Dear colleague,

The time delay of a classical collision, summed over impact parameters, measures the phase-space volume that the interaction adds to the scattering orbits. I derive this rule and then solve two models for you: hard spheres, and hard spheres with a square well that traps orbits.

**The rule.** Take relative motion with reduced mass $m$ in a central potential $V(r)$ that is piecewise smooth, bounded below and zero beyond a radius $a$; a hard core is allowed. With energy $E=mv^2/2>0$, momentum $p=mv$, impact parameter $b<a$ and angular momentum $L=pb$, define the excess radial action

$$A(L,E)=2\int_{r_0}^{a}p_r\,dr-2\int_b^a\sqrt{p^2-L^2/r^2}\,dr,\qquad p_r=\sqrt{2m(E-V)-L^2/r^2},$$

where $r_0$ is the outermost turning point. Each lower limit is a fixed wall or a zero of its integrand, so it contributes nothing to derivatives. Time and polar angle advance by $m\,dr/p_r$ and $L\,dr/(r^2p_r)$, so

$$\chi=\left(\frac{\partial A}{\partial L}\right)_E,\qquad \tau=\left(\frac{\partial A}{\partial E}\right)_L$$

are the deflection (positive for repulsion) and the delay. The delay is the time $t_a$ spent inside $r<a$, minus that of free flight.

Now measure the energy shell inside this sphere in two ways. With local momentum $\mathbf q$ and step function $\Theta$, integration over momenta gives

$$\int d^3r\,d^3q\;\delta\!\left(E-\frac{q^2}{2m}-V\right)=4\pi mp\int\sqrt{1-V/E}\;\Theta(E-V)\,d^3r .$$

By Liouville's theorem, the volume element along a scattering orbit keeps its incoming value $(v\,dt)\,d^2b\,p^2dp\,do=p^2\,dt\,d^2b\,dE\,do$, where $do$ is the solid angle of incidence. Scattering orbits therefore occupy $4\pi p^2\int t_a\,2\pi b\,db$ of the shell. The rest belongs to trapped orbits, which never leave the sphere. Dividing by $4\pi mp$ and subtracting the free case gives

$$\Omega(E)\equiv v\int_0^a\tau\,2\pi b\,db=W-\Omega_{\rm tr},\tag{1}$$

$$W=\int\left[\sqrt{1-V/E}\;\Theta(E-V)-1\right]d^3r,\qquad \Omega_{\rm tr}=\int f\sqrt{1-V/E}\;\Theta(E-V)\,d^3r .$$

Here $f(r,E)$ is the fraction of momentum directions at $r$ that lie on trapped orbits. Thus $4\pi mp\,\Omega$ is the excess phase-space volume of the scattering orbits per unit energy.

**Hard spheres.** At constant momentum $k$, the radial action from the centrifugal turning point out to $r$ is

$$F(k,r)=\sqrt{k^2r^2-L^2}-L\arccos\frac{L}{kr}$$

for $kr>L$; set $F=0$ otherwise. Spheres of diameter $d$ exclude $r<d$, so $A=-2F(p,d)$. For $b<d$,

$$\chi=2\arccos\frac bd,\qquad \tau=-\frac2v\sqrt{d^2-b^2},$$

and both vanish for $b>d$. Hence

$$\Omega=-4\pi\int_0^d b\sqrt{d^2-b^2}\,db=-\frac{4\pi}{3}d^3 .$$

On the right of (1), the integrand of $W$ is $-1$ in the core and zero outside, and nothing is trapped. The two sides agree at every energy.

For numbers, take a model gas with the molecular mass of N₂, 28 amu, and an assumed diameter $d$ = 0.35 nm; all values below are the model's. At $E=k_BT$ with $T$ = 300 K, the relative speed is 597 m/s, the head-on delay is −1.17 ps, and $\Omega$ = −0.180 nm³.

**Adding a well.** Let $V=-\varepsilon$ for $d<r<a$. The momentum there is $np$, with $n=\sqrt{1+\varepsilon/E}$, and the path follows straight lines at distance $s=b/n$ from the centre. Then

$$A=2\left[F(np,a)-F(np,d)-F(p,a)\right],$$

$$v\tau=\frac2n\left[\sqrt{a^2-s^2}-(d^2-s^2)_+^{1/2}\right]-2\sqrt{a^2-b^2},\tag{2}$$

where $(x)_+=\max(x,0)$. Integrating the bracket with $b\,db=n^2s\,ds$ up to $s=c\equiv a/n$, and the last term up to $b=a$, gives

$$\Omega=\frac{4\pi}{3}\left[n(a^3-d^3)-a^3\right]-\frac{4\pi n}{3}\left[(a^2-c^2)^{3/2}-(d^2-c^2)_+^{3/2}\right].\tag{3}$$

The first term is $W$, whose integrand is $n-1$ in the well and $-1$ in the core.

You can obtain the second term without any delay. A pair in the well moving at angle $\theta$ to the radius has $L=npr\sin\theta$, and escape requires $L<pa$. It is therefore trapped when $r\sin\theta>c$. Since directions are uniform in $\cos\theta$, $f=\sqrt{1-c^2/r^2}$ for $r>c$ and zero otherwise, so

$$\Omega_{\rm tr}=4\pi n\int_{\max(c,d)}^{a}r\sqrt{r^2-c^2}\,dr=\frac{4\pi n}{3}\left[(a^2-c^2)^{3/2}-(d^2-c^2)_+^{3/2}\right].$$

This is the amount subtracted in (3), as (1) requires.

Assume $a/d$ = 1.5 and $\varepsilon/k_B$ = 100 K. The last column comes from numerical integration of the delay (2); volumes are in nm³.

| $E/k_B$ (K) | $W$ | $\Omega_{\rm tr}$ | $W-\Omega_{\rm tr}$ | $\Omega$ from delays |
|---|---|---|---|---|
| 50 | 0.1327 | 0.5326 | -0.3999 | -0.3999 |
| 300 | -0.1136 | 0.0875 | -0.2011 | -0.2011 |
| 1000 | -0.1588 | 0.0174 | -0.1762 | -0.1762 |

In the first row, omitting the trapped orbits would give you the wrong sign.

As the energy falls, $W$ rises and turns positive below $E/k_B$ = 98 K, but $\Omega_{\rm tr}$ rises faster, so their difference $\Omega$ stays negative. The curves show (3) and its two terms for $a/d$ = 1.5 and $\varepsilon/k_B$ = 100 K, and the points are the integrated delays of the table. At high energy the trapped volume vanishes and $\Omega$ approaches the hard-sphere value, −0.180 nm³.

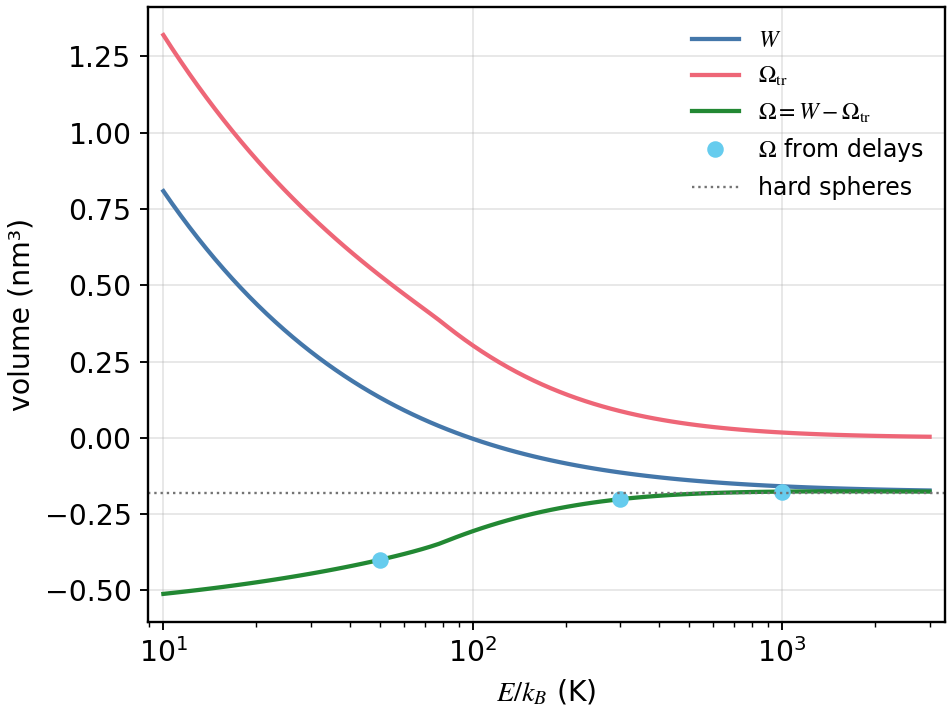

**The second virial coefficient.** For a classical gas with $\beta=1/k_BT$, the coefficient per molecule is $B=-\tfrac12\int(e^{-\beta V}-1)\,d^3r$. Insert

$$e^{-\beta V}=\frac{2\beta^{3/2}}{\sqrt\pi}\int_V^\infty\sqrt{E-V}\,e^{-\beta E}\,dE,$$

split the energy integral at zero, and use (1):

$$B=-\tfrac12\langle\Omega\rangle-\tfrac12\langle\Omega_{\rm tr}\rangle+B_-,\qquad \langle X\rangle=\frac{2\beta^{3/2}}{\sqrt\pi}\int_0^\infty X\sqrt E\,e^{-\beta E}\,dE,\tag{4}$$

where $B_-$ collects the negative energies. For hard spheres the last two terms vanish, leaving $B=2\pi d^3/3$, or 54.1 cm³/mol. For the well, with $\gamma$ the lower incomplete gamma function,

$$B_-=-\frac{2\pi}{3}(a^3-d^3)\,e^{\beta\varepsilon}\,\frac{2}{\sqrt\pi}\,\gamma\!\left(\tfrac32,\beta\varepsilon\right).$$

At 300 K the three terms of (4) are, in order, 67.53, -42.94 and -21.33 cm³/mol. Their sum, 3.27 cm³/mol, equals the direct spatial integral

$$B=\frac{2\pi}{3}\left[d^3-(a^3-d^3)(e^{\beta\varepsilon}-1)\right].$$

Your collision delays thus determine the first term of (4), the scattering continuum; the other two count pairs that never separate under their two-body motion.